Thermal-polarisation limit of spin-dependent recombination: margin comments

The annotated statement: "If capture needs a singlet and the two spins are uncorrelated, the recombination rate is R = R₀(1 − P_c P_d). Saturating a resonance raises it by the fraction P_c P_d/(1 − P_c P_d), which for equal g factors and high temperature is (gμ_B B/2k_BT)²."

[1] At "capture": the model and its premises

The model is a non-degenerate semiconductor with conduction electrons of density n and deep centres. A density N of these centres holds one unpaired electron each. Carrier and centre both have spin 1/2. Capture places the carrier in the orbital that the unpaired electron already occupies. The premises are:

(a) Capture conserves total spin, and its orbital part depends neither on the spins nor on the field.
(b) When a carrier meets a centre, the spin state of the pair is a product, ρ = ρ_c ⊗ ρ_d.
(c) Before the microwave or radio-frequency field is switched on, each spin has its Boltzmann polarisation at lattice temperature T in the static field B.
(d) The rates before and during saturation are compared at the same n and N. Comment [10] replaces this premise by a fixed generation rate.

[2] At "P": the sign convention

The static field points along z. Each spin operator is S = σ/2, where σ stands for the three Pauli matrices, and the Zeeman energy is gμ_B B S_z. "Up" means S_z = +1/2. The polarisation is P = p↑ − p↓ = ⟨σ_z⟩, where p↑ and p↓ are the probabilities of the two states.

With g > 0 the down state is lower in energy, so P is negative in equilibrium. The rate contains the product of two polarisations. Reversing the sign convention for both spins therefore leaves the result unchanged.

[3] At "needs a singlet": from the words to an operator

Two electrons in one orbital have a symmetric orbital function. The Pauli principle then requires an antisymmetric spin function, which is the singlet. By premise (a) the pair must already be a singlet before capture.

The singlet projector follows from the total spin:

(S_c + S_d)² = (σ_c + σ_d)²/4 = (3 + 3 + 2 σ_c·σ_d)/4 = 3/2 + (σ_c·σ_d)/2.

For total spin 0 the left side is 0, so σ_c·σ_d = −3. For total spin 1 it is 2, so σ_c·σ_d = +1. The operator

Π_S = (1 − σ_c·σ_d)/4

therefore equals 1 on the singlet and 0 on all three triplets. With C_S the capture coefficient of a pair that is certainly a singlet, the rate per volume is

R = C_S n N Tr(ρ Π_S).

[4] At "uncorrelated": where the product comes from

For a product state the average of a product of operators, one on each spin, is the product of their averages. Write the polarisation vectors as p_c = ⟨σ_c⟩ and p_d = ⟨σ_d⟩. Then

Tr(ρ Π_S) = (1 − p_c·p_d)/4.

This is a scalar product of vectors, and it includes the transverse components. In thermal equilibrium each density matrix is diagonal in S_z, because the Zeeman energy contains S_z alone. The transverse averages vanish, and

R = R₀(1 − P_c P_d), with R₀ = C_S n N/4.

R₀ is the rate at which either spin is unpolarised. The factor 1/4 is the weight of one singlet among four equally likely spin states.

[5] At "1 − P_c P_d": antiparallel is not the same as singlet

Counting antiparallel pairs gives a different prefactor:

p_c↑ p_d↓ + p_c↓ p_d↑ = [(1 + P_c)(1 − P_d) + (1 − P_c)(1 + P_d)]/4 = (1 − P_c P_d)/2.

This is twice the singlet probability. The state |↑↓⟩ is an equal superposition of the singlet and the triplet with zero z component, so its singlet weight is 1/2. The same holds for |↓↑⟩. Multiplying the antiparallel probability by 1/2 restores (1 − P_c P_d)/4. The parallel states are triplets and contribute nothing. The factor 2 cancels in a relative change of the rate but not in C_S.

[6] At "thermal polarisation": two different ensembles, one formula

Define x_c = g_c μ_B B/(2k_BT) and x_d = g_d μ_B B/(2k_BT).

For the centre, the condition "singly occupied" has already been imposed by the definition of N. Its two spin states have energies ±g_d μ_B B/2 about a common value. The common value cancels on normalisation, so

P_d = (e^(−x_d) − e^(x_d))/(e^(−x_d) + e^(x_d)) = −tanh x_d.

For the carriers, non-degeneracy means that every orbital state is occupied with Boltzmann probability. If g_c is the same for all occupied orbital states, the spin factor separates from the orbital sum, and the orbital sum is common to both spins. It cancels, leaving P_c = −tanh x_c. The two minus signs cancel in the product:

P_c P_d = tanh x_c tanh x_d.

[7] At "before saturation": does selective capture spoil the polarisation?

Capture removes carriers of one spin faster than the other, so premise (c) needs a check. Let k = R₀/n be the capture frequency of a carrier facing unpolarised centres. By comment [4], an up carrier is captured with frequency k(1 − P_d) and a down carrier with k(1 + P_d). The difference D = n↑ − n↓ then changes through capture by

dD/dt = −k[n↑(1 − P_d) − n↓(1 + P_d)] = −kn(P_c − P_d),

where n↑ = n(1 + P_c)/2 and n↓ = n(1 − P_c)/2 were inserted.

Suppose that replacement carriers enter unpolarised and keep n steady. They add nothing to D. Let longitudinal relaxation act with time τ_c towards the thermal value P_c0. The steady state obeys

0 = −k(P_c − P_d) − (P_c − P_c0)/τ_c.

The same argument for the centres, with κ = R₀/N, unpolarised replacement of captured centres and relaxation time τ_d, gives

0 = −κ(P_d − P_c) − (P_d − P_d0)/τ_d.

For equal g factors, P_c0 = P_d0 = P₀. Setting P_c = P_d = P₀ solves both equations. The solution is unique, because the determinant of this linear system,

(k + 1/τ_c)(κ + 1/τ_d) − kκ = k/τ_d + κ/τ_c + 1/(τ_c τ_d),

is positive. Under these supply conditions and premise (b), equal g factors thus preserve the thermal polarisations at any capture frequency.

For unequal g factors the first equation gives

P_c − P_c0 = kτ_c(P_d − P_c0)/(1 + kτ_c).

The shift vanishes as kτ_c → 0, and the shift of P_d vanishes likewise as κτ_d → 0. Premise (c) then describes the limit of capture that is slow compared with relaxation.

[8] At "saturating": what happens to the transverse components

A resonant field tilts the spins, and comment [4] showed that transverse components enter the singlet probability. They have to be shown to disappear as well.

Take the Bloch equations in the frame rotating with the drive, exactly on resonance, with Rabi angular frequency ω₁, longitudinal time τ and transverse time θ. Capture is taken to be slow enough that its terms can be dropped from these equations. In the steady state

0 = −P_y/θ + ω₁P_z,
0 = −ω₁P_y − (P_z − P₀)/τ.

The first equation gives P_y = ω₁θP_z. Inserting this in the second gives

P_z = P₀/(1 + ω₁²τθ), P_y = ω₁θP₀/(1 + ω₁²τθ).

Let f be the factor by which the drive multiplies the thermal scalar product p_c·p_d. Two cases arise.

Separate lines, with the carrier driven and the centre left in equilibrium: the centre has no transverse component, so

f = 1/(1 + ω₁²τ_cθ_c).

Equal g factors: the lines coincide and both species are driven together. Their transverse components rotate in step and are parallel in the rotating frame, so

f = (1 + ω₁²θ_cθ_d)/[(1 + ω₁²τ_cθ_c)(1 + ω₁²τ_dθ_d)].

In the second case the numerator grows as ω₁² and the denominator as ω₁⁴. In both cases f → 0 as ω₁ → ∞. "Saturating one resonance" for equal g factors therefore means saturating the common line, and the limiting rate is again R₀.

[9] At "raises it by": the limit and its closed form

At finite drive the rate is R₀(1 − fP_cP_d), with P_c and P_d the thermal values. Relative to the rate before the drive, the change is

ΔR/R = (1 − f)P_cP_d/(1 − P_cP_d).

Both expressions for f in comment [8] are positive. For g factors of the same sign P_cP_d is positive too, and ΔR/R stays below

δ = P_cP_d/(1 − P_cP_d),

which it approaches as ω₁ → ∞. This is the sense in which δ is a limit. For g factors of opposite sign P_cP_d is negative, and saturation lowers the rate.

The thermal polarisations of comment [6] turn δ into a compact form. Multiply numerator and denominator by cosh x_c cosh x_d, and use cosh x_c cosh x_d − sinh x_c sinh x_d = cosh(x_c − x_d):

δ = sinh x_c sinh x_d/cosh(x_c − x_d).

For equal g factors x_c = x_d = x, and

δ = sinh² x, with x = gμ_B B/(2k_BT).

High temperature means |x| ≪ 1. There

sinh² x = x² + x⁴/3 + …,

so the leading term is δ ≈ (gμ_B B/2k_BT)². For unequal g factors the leading term is g_c g_d(μ_B B/2k_BT)².

There is no term linear in B because each polarisation is odd in B and the effect contains their product. In the leading term, doubling the field at fixed temperature multiplies the limit by four, and doubling the temperature at fixed field divides it by four.

[10] At "electrically detected": rate change and current change differ

In a photoconductor the generation rate G is fixed and n adjusts itself. Replace premise (d) accordingly, keeping N fixed. Let all conduction be by these electrons, with a mobility independent of spin. Besides the spin-dependent channel of frequency K = C_S N/4, allow a spin-independent channel of frequency K′. With q = P_cP_d, the steady states are

before the drive: n₁ = G/[K(1 − q) + K′],
at saturation: n₂ = G/(K + K′).

The relative change of the photocurrent at fixed voltage is therefore

ΔI/I = n₂/n₁ − 1 = −Kq/(K + K′).

The current falls when the capture coefficient rises. Without the parallel channel, K′ = 0 and ΔI/I = −q = −tanh² x for equal g factors. The corresponding change at fixed n is +sinh² x. The two magnitudes share the leading term x², but they differ from the next order onwards. A parallel channel reduces the current signal by the factor K/(K + K′).

The step from fixed n to fixed G replaces a rate change of sinh² x by a current change of magnitude tanh² x; both are plotted against x for equal g factors, full saturation and K′ = 0, together with their common leading term x². The three curves run together at small x. Towards larger x the rate change rises above x², while the current change falls below it and levels off towards 1.

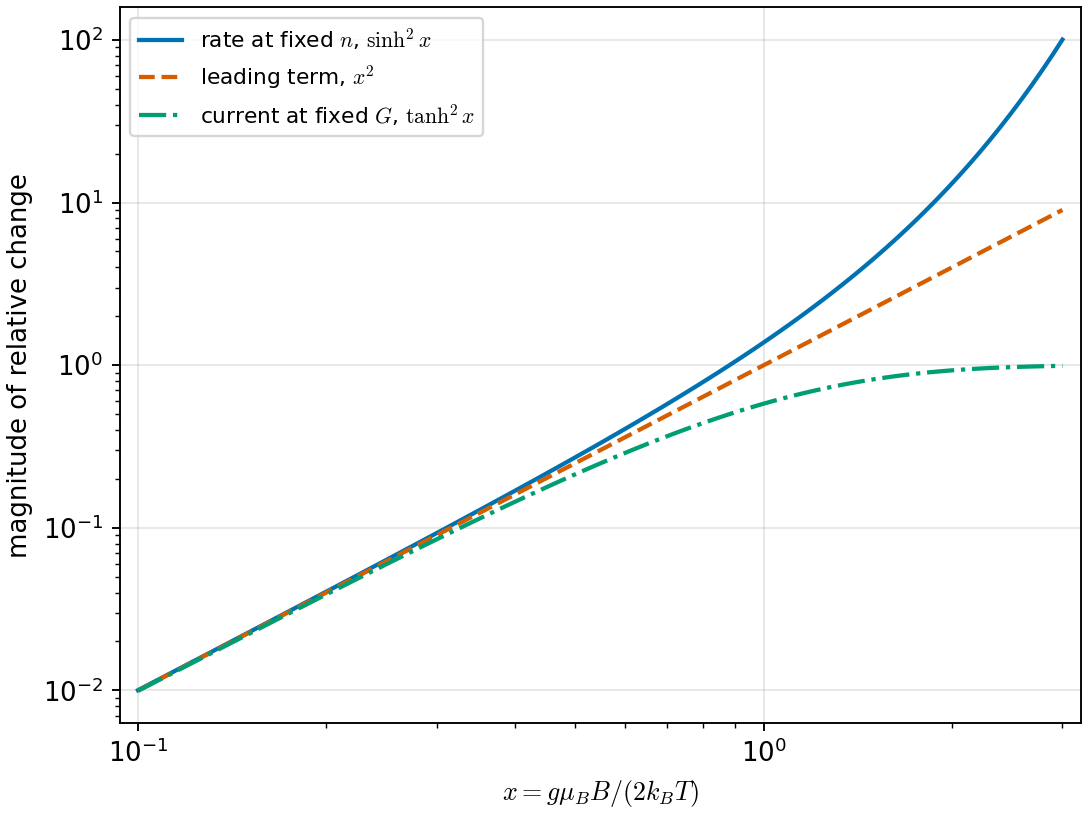

In this steady state recombination balances generation both before and at saturation, so the total recombination rate stays equal to G. The resonance appears in n and hence in the current.

[11] At "low field": the numbers at 10 mT and 300 K

Take the model semiconductor with an assumed g factor of 2 for both carrier and centre, and let the common resonance be saturated.

The resonance frequency is gμ_B B/h = 280 MHz.

The ratio of half the Zeeman splitting to the thermal energy is x = gμ_B B/(2k_BT) = 2.24 × 10⁻⁵.

Each spin has polarisation of magnitude tanh x = 2.24 × 10⁻⁵.

The largest relative rise of the capture rate at fixed n and N is δ = sinh² x = 5.01 × 10⁻¹⁰. The high-temperature form gives x² = 5.01 × 10⁻¹⁰. The first correction to it, relative to x², is x²/3 = 1.7 × 10⁻¹⁰.

Put differently, saturation adds one capture to every 1.99 × 10⁹ captures that occur without it.

For the photoconductor of comment [10] with K′ = 0 and an assumed photocurrent of 1 mA, the current falls at saturation by I tanh² x = 5.01 × 10⁻¹³ A.